The large-amplitude assumption in the normalised frequency shift: margin comments

The lines annotated

A cantilever of stiffness k and free resonance frequency f0 oscillates with amplitude A. Its tip has the height s above the surface, and d is the smallest s in a cycle. F(s) is the conservative tip–sample force, positive when repulsive. For A much larger than the range of the force,

(a) γ = k A^(3/2) Δf/f0 = (1/(√2 π)) ∫₀^∞ F(d+z)/√z dz.

For F(s) = F0 exp(−κs) and any A,

(b) Δf = (f0 F0/(kA)) exp(−κ(d+A)) I₁(κA),

where I₁ is a modified Bessel function. With frequency noise proportional to 1/A and d held fixed,

(c) the signal-to-noise ratio peaks at κA = 1.545.

The assumption examined is "A much larger than the range of the force". Line (a) needs it; lines (b) and (c) do not.

Comment 1, on (a): the step before the assumption

Let the motion be harmonic, s = d + A + A cos θ with θ = 2πft, and let |Δf| ≪ f0. The static deflection is included in the mean height d + A. Multiply the equation of motion by cos θ and average over a cycle:

(k − m(2πf)²) A/2 = ⟨F cos θ⟩.

Since k = m(2πf0)², the left side is −kA Δf/f0 to first order in Δf. Hence

Δf/f0 = −⟨F cos θ⟩/(kA).

Now put z = A(1 + cos θ), the height above the lower turning point, and let z₁ be its value at the upper turning point, θ = 0. The average becomes an integral over z, and

γ = (1/(√2 π)) ∫₀^z₁ F(d+z) W(z/A)/√z dz, with W(x) = (1 − x)/√(1 − x/2).

No ratio of A to the force range has been used so far.

Comment 2, on (a): where the assumption enters

It enters twice: W is replaced by 1, and the upper limit z₁ by infinity. For an exponential force the two replacements have different costs.

The upper half of the swing, z from A to z₁, contributes to ∫ exp(−κz) W/√z dz an amount of magnitude at most √2 √A exp(−κA), because ∫₁² |W(x)|/√x dx = √2. The leading integral is √(π/κ). The ratio of the two falls faster than any power of 1/(κA), so the change of limit adds nothing to a series in 1/(κA). Every term of that series comes from W.

Comment 3, on (a): the first correction

Near the lower turning point

W(x) = 1 − 3x/4 − 5x²/32 − …

The linear term multiplies (a) by

1 − (3/4) z̄/A, with z̄ = ∫₀^∞ F(d+z) √z dz / ∫₀^∞ F(d+z)/√z dz.

For a force of one sign for which both integrals converge, z̄ is the length with which A is compared in the first correction. Two cases follow.

Exponential force: the integrals are √π/(2κ^(3/2)) and √(π/κ), so z̄ = 1/(2κ) and

γ = (F0 exp(−κd)/√(2πκ)) × [1 − 3/(8κA) − 15/(128κ²A²) − …].

Van der Waals force of a sphere of radius R with Hamaker constant H, F = −HR/(6s²), used over the whole cycle: z̄ = d and

γ = −(HR/(12√2 d^(3/2))) × [1 − (3/4) d/A + …].

The second case can be checked without the series. The cycle average of this force gives Δf/f0 = −HR/(6k((d + A)² − A²)^(3/2)), and its expansion in d/A has the same two terms.

Comment 4, on (b): how it contains (a)

Inserting the exponential force into −⟨F cos θ⟩/(kA) leaves the integral (1/π) ∫₀^π exp(x cos θ) cos θ dθ = I₁(x) with x = κA, which is (b). Dividing (b) by its large-amplitude form gives the full correction factor

r(x) = √(2πx) exp(−x) I₁(x).

Its expansion for large x is the bracket of Comment 3.

Comment 5, on (c): the optimum is absent from (a)

At fixed d the signal |Δf| is proportional to exp(−x) I₁(x)/A. Division by noise proportional to 1/A leaves

S(x) = exp(−x) I₁(x).

Three levels of the same calculation give three answers.

– With the assumption, S = 1/√(2πx). This falls steadily with x and has no maximum.
– With the first correction, S = (1 − 3/(8x))/√(2πx). Setting the derivative to zero gives x = 9/8.
– Without the assumption, S′ = 0 gives I₀(x) = (1 + 1/x) I₁(x), with the root x = 1.545.

The first correction thus creates the maximum, but places it at too small an amplitude.

The plot below shows S against x = κA at the three levels, with d held fixed and noise proportional to 1/A. The large-amplitude curve falls throughout, while the other two have maxima, at x = 9/8 with the first correction and at x = 1.545 without the assumption. Towards large x the three curves approach one another.

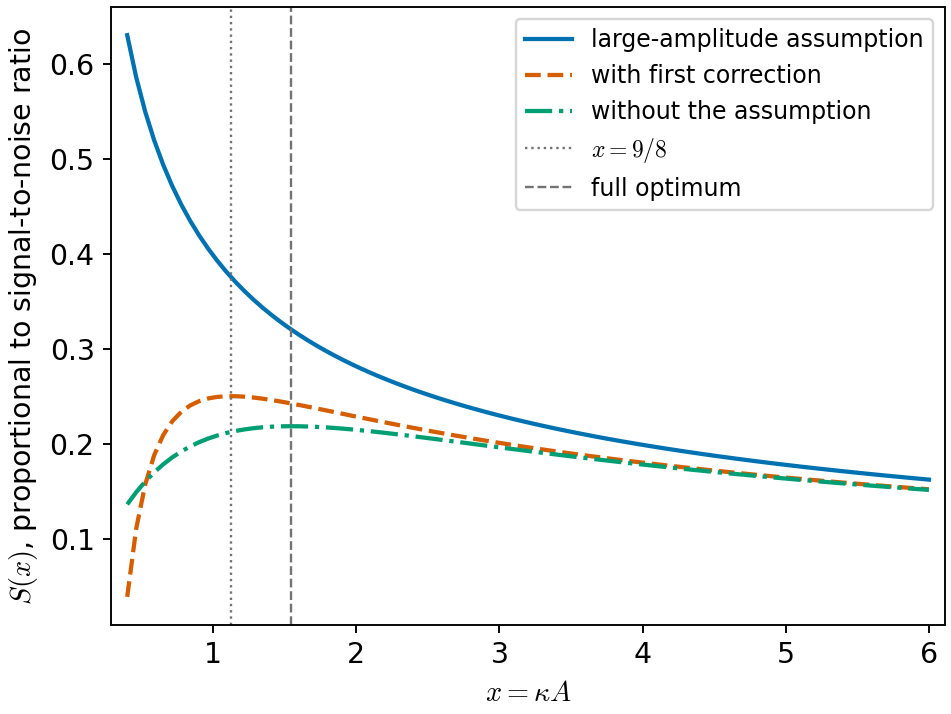

Comment 6, on κ: the decay length above KBr(001)

Take the surface as a bulk-terminated crystal of fixed point ions. In each (001) plane the charges alternate in sign on a square grid of spacing a/2, where a is the cubic lattice constant. The Fourier components of this pattern have wavevectors (2π/a)(p, q) with p and q odd. Laplace's equation makes each component of the potential decay above the surface as exp(−Gs), with G = 2π√(p² + q²)/a. The slowest decay belongs to p, q = ±1:

κ = 2√2 π/a.

With a = 6.6 Å (300 K, compiled value listed by Wikipedia), 1/κ = 74.3 pm. The model tip is a point charge above a surface ion, and this slowest component alone is kept. The force then has the exponential form of (b).

Comment 7: the size of the correction for this force

The reduction of |γ| below its large-amplitude value is 3/(8κA) to first order and 1 − r(κA) in full.

– A = 115 pm (the optimum, κA = 1.545): first order 24.3 %, full 31.7 %.
– A = 1 nm (κA = 13.5): first order 2.79 %, full 2.85 %.
– A = 10 nm (κA = 135): first order 0.279 %, full 0.279 %.

The first-order reduction equals 1 % at A = 3/(8κ × 1 %) = 2.79 nm. In Comment 5, the first correction would put the optimum at 83.6 pm instead of 115 pm.

For a shift in hertz, assume a sensor with k = 1800 N/m and f0 = 30 kHz, and an attractive force of assumed magnitude 100 pN at closest approach. At the optimal amplitude this model gives

– large-amplitude formula (a): Δf = −4.66 Hz,
– (a) with the first correction: Δf = −3.53 Hz,
– formula (b): Δf = −3.18 Hz.

Here |Δf|/f0 = 1.06 × 10⁻⁴, consistent with the premise |Δf| ≪ f0.

Read backwards, the same factor acts on the force. If the shift from (b) is interpreted with (a), the force at closest approach comes out as 68.3 pN instead of 100 pN. At the amplitude that maximises the signal-to-noise ratio, the force should therefore be obtained from (b).